Termination stability window of CaTiO₃(001): a three-layer model

Result

Along [001], CaTiO₃ is a stack of alternating CaO and TiO₂ layers, so a flat cut ends in one or the other. Write AO for CaO and BO₂ for TiO₂.

• The sum γ_AO + γ_BO₂ does not depend on the chemical potentials. It equals the relaxed cleavage energy per area of cut.
• The chemical potential μ_AO can vary over a window of width |E_f|, where E_f < 0 is the energy of forming CaTiO₃ from CaO + TiO₂.
• Across the window each γ changes by |E_f|/(2·S), in opposite directions. S is the area of one surface cell.
• Each termination is the more stable one in some part of the window if, and only if, γ_AO − γ_BO₂ changes sign inside it.

Conventions

All energies are per surface cell, at zero temperature and pressure. The surface exchanges CaO and TiO₂ units with reservoirs and is in equilibrium with bulk CaTiO₃, so μ_AO + μ_BO₂ = E_bulk. Only the two flat terminations are compared. Δμ is μ_AO measured from the energy of bulk CaO: Δμ = 0 is the CaO-rich end.

The model

1. Each layer interacts only with its two neighbours. Closing a gap between two layers releases J_AB for a CaO–TiO₂ pair, J_AA for CaO–CaO and J_BB for TiO₂–TiO₂.
2. Separated layers have zero energy.
3. The model's CaO and TiO₂ crystals are stacks of one kind of layer, with the same cell area S.
4. At a free surface the outermost gap contracts by u, with energy −F·u + K·u²/2. The force F depends on the termination; the stiffness K does not.

Counting one gap per layer in each crystal gives

E_AO = −J_AA,  E_BO₂ = −J_BB,  E_bulk = −2J_AB
E_f = J_AA + J_BB − 2J_AB

Setting the derivative of the relaxation energy to zero gives u = F/K. Each surface therefore gains r = (F²/K)/2, called r_A for the CaO termination and r_B for the TiO₂ termination.

Step 1: the window

Take any periodic stack of the two layers, with N_AA, N_BB and N_AB gaps of the three kinds. Every layer borders two gaps, so the stack holds N_AA + N_AB/2 CaO layers and N_BB + N_AB/2 TiO₂ layers. Subtract the chemical potentials of these layers from the stack's energy. The N_AB terms cancel because μ_AO + μ_BO₂ = −2J_AB, which leaves

Ω = −N_AA·Δμ − N_BB·(E_f − Δμ)

The alternating stack has Ω = 0. No other stack lies below it if Δμ ≤ 0 and E_f − Δμ ≤ 0, that is, if

E_f ≤ Δμ ≤ 0

Outside this range a pure CaO or pure TiO₂ stack has negative Ω. The window therefore has width |E_f|, and stacks with extra CaO or TiO₂ layers do not narrow it in this model.

Step 2: the two surface energies

The smallest symmetric slabs have three layers: CaO–TiO₂–CaO and TiO₂–CaO–TiO₂. Each has two closed gaps and two equal faces. The first contains one bulk unit plus one CaO, the second one bulk unit plus one TiO₂. Hence

γ_AO = [(−2J_AB − 2r_A) + 2J_AB − μ_AO]/(2·S) = (J_AA − 2r_A − Δμ)/(2·S)
γ_BO₂ = [(−2J_AB − 2r_B) + 2J_AB − μ_BO₂]/(2·S) = (2J_AB − J_AA − 2r_B + Δμ)/(2·S)

The factor 2·S counts both faces. One surplus layer is shared by two faces, so the slopes are −1/(2·S) and +1/(2·S). A thicker symmetric slab gives the same γ, since each added bulk unit brings two more closed gaps, worth −2J_AB.

Step 3: sum and crossing

Adding the two lines removes Δμ:

γ_AO + γ_BO₂ = (J_AB − r_A − r_B)/S

This is the energy of opening one CaO–TiO₂ gap and letting both new faces relax, which is the relaxed cleavage energy. Subtracting the lines gives

γ_AO − γ_BO₂ = (Δμ* − Δμ)/S,  Δμ* = J_AA − J_AB − r_A + r_B

The CaO termination is the lower one for Δμ > Δμ*, the TiO₂ termination for Δμ < Δμ*. Both occur inside the window if E_f < Δμ* < 0, which in terms of the model's energies reads

J_AA − J_AB < r_A − r_B < J_AB − J_BB

Without relaxation, or with equal relaxation of both faces, this says that the mixed gap must bind more strongly than either like gap.

Numbers

All parameters here are assumed, so the results belong to the model and not to real CaTiO₃. Take a square cell of edge 3.8 Å, and

J_AA = 2.2 eV, J_BB = 2.6 eV, J_AB = 2.8 eV
K = 8 eV/Å², F = 1.6 eV/Å (CaO face), F = 2.0 eV/Å (TiO₂ face)

The outermost gap contracts by 0.200 Å on the CaO face and by 0.250 Å on the TiO₂ face. The gains are r_A = 0.160 eV and r_B = 0.250 eV. The formation energy is E_f = −0.800 eV, and the crossing lies at Δμ* = −0.510 eV, inside the window.

Surface energies in J/m²:

Position | Δμ (eV) | γ_AO | γ_BO₂ | sum
CaO-rich end | 0 | 1.04 | 1.61 | 2.65
crossing | −0.510 | 1.33 | 1.33 | 2.65
TiO₂-rich end | −0.800 | 1.49 | 1.17 | 2.65

From the CaO-rich to the TiO₂-rich end, γ_AO rises and γ_BO₂ falls by the same |E_f|/(2·S) = 0.444 J/m².

The two surface energies cross once inside the window: the TiO₂ termination is the lower one to the left of Δμ*, the CaO termination to the right. Plotted are γ_AO and γ_BO₂ against Δμ from the TiO₂-rich end to the CaO-rich end, with J_AA = 2.2 eV, J_AB = 2.8 eV, the cell edge and the relaxation gains r_A and r_B held fixed at the values above.

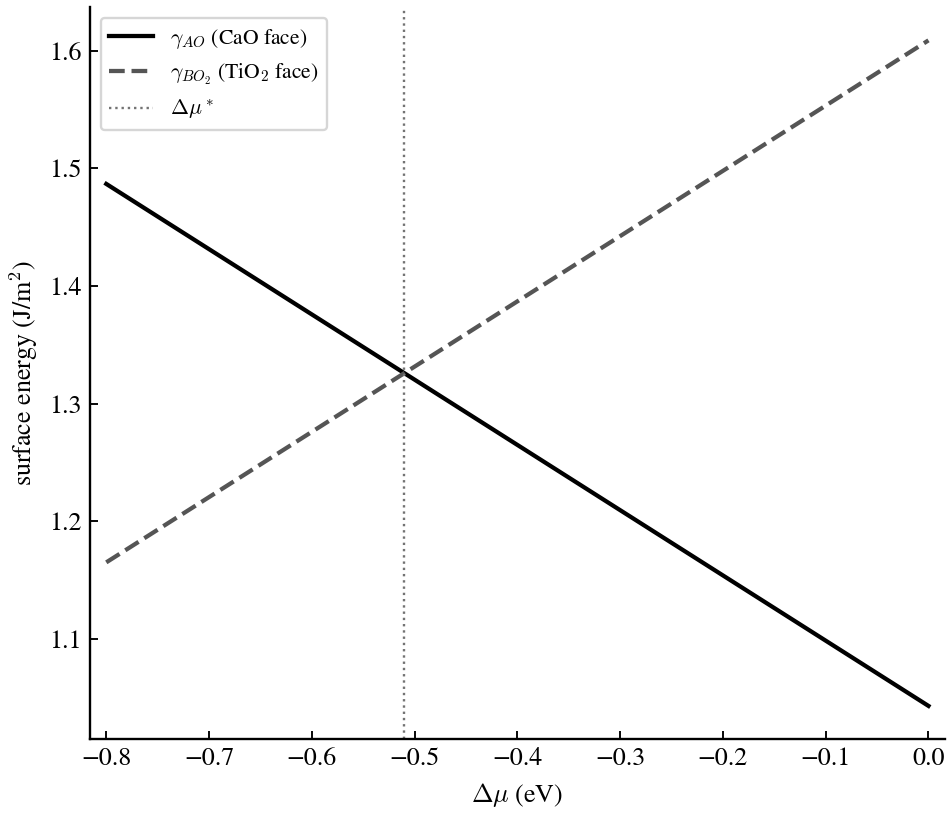

A case with one termination

Now assume J_AA = 2.9 eV and J_BB = 1.9 eV, and keep everything else. The sum J_AA + J_BB is unchanged, so E_f and the window are the same. J_AB, r_A and r_B are unchanged too, and so is the cleavage energy. The crossing, however, moves to Δμ* = 0.190 eV, beyond the CaO-rich end. Even at that end γ_AO exceeds γ_BO₂ by 0.211 J/m², and the difference grows towards the TiO₂-rich end. The TiO₂ termination is the lower one throughout the window.

The formation energy and the cleavage energy together therefore do not decide whether both terminations are accessible. The difference γ_AO − γ_BO₂ at one known Δμ is also needed.

Comparison with the general statement

For an ABO₃ perovskite that is a stack of alternating AO and BO₂ layers along [001], take a symmetric slab with n + 1 AO layers and n BO₂ layers, and another with the numbers exchanged. Let both be thick enough that their faces do not interact, and call their relaxed energies E₁ and E₂. Then

γ_AO = (E₁ − n·E_bulk − μ_AO)/(2·S)
γ_BO₂ = (E₂ − n·E_bulk − μ_BO₂)/(2·S)
γ_AO + γ_BO₂ = [E₁ + E₂ − (2n + 1)·E_bulk]/(2·S)

The last line uses μ_AO + μ_BO₂ = E_bulk and contains no chemical potential. The two slabs together have two faces of each kind, so division by 2·S leaves one AO face and one BO₂ face per area S, the pair that a single cut creates.

If AO and BO₂ are the only competing phases, their precipitation sets the limits E_f ≤ Δμ ≤ 0. The slopes ∓1/(2·S) then give the change |E_f|/(2·S) of each γ, and |E_f|/S for their difference. Since the difference is linear in Δμ, both terminations are accessible when

γ_AO < γ_BO₂ at the AO-rich end, and γ_AO > γ_BO₂ at the BO₂-rich end.

The model puts E₁ = −2n·J_AB − 2r_A and E₂ = −2n·J_AB − 2r_B into these formulas. It reproduces each part of the general statement and adds a closed expression for the crossing point.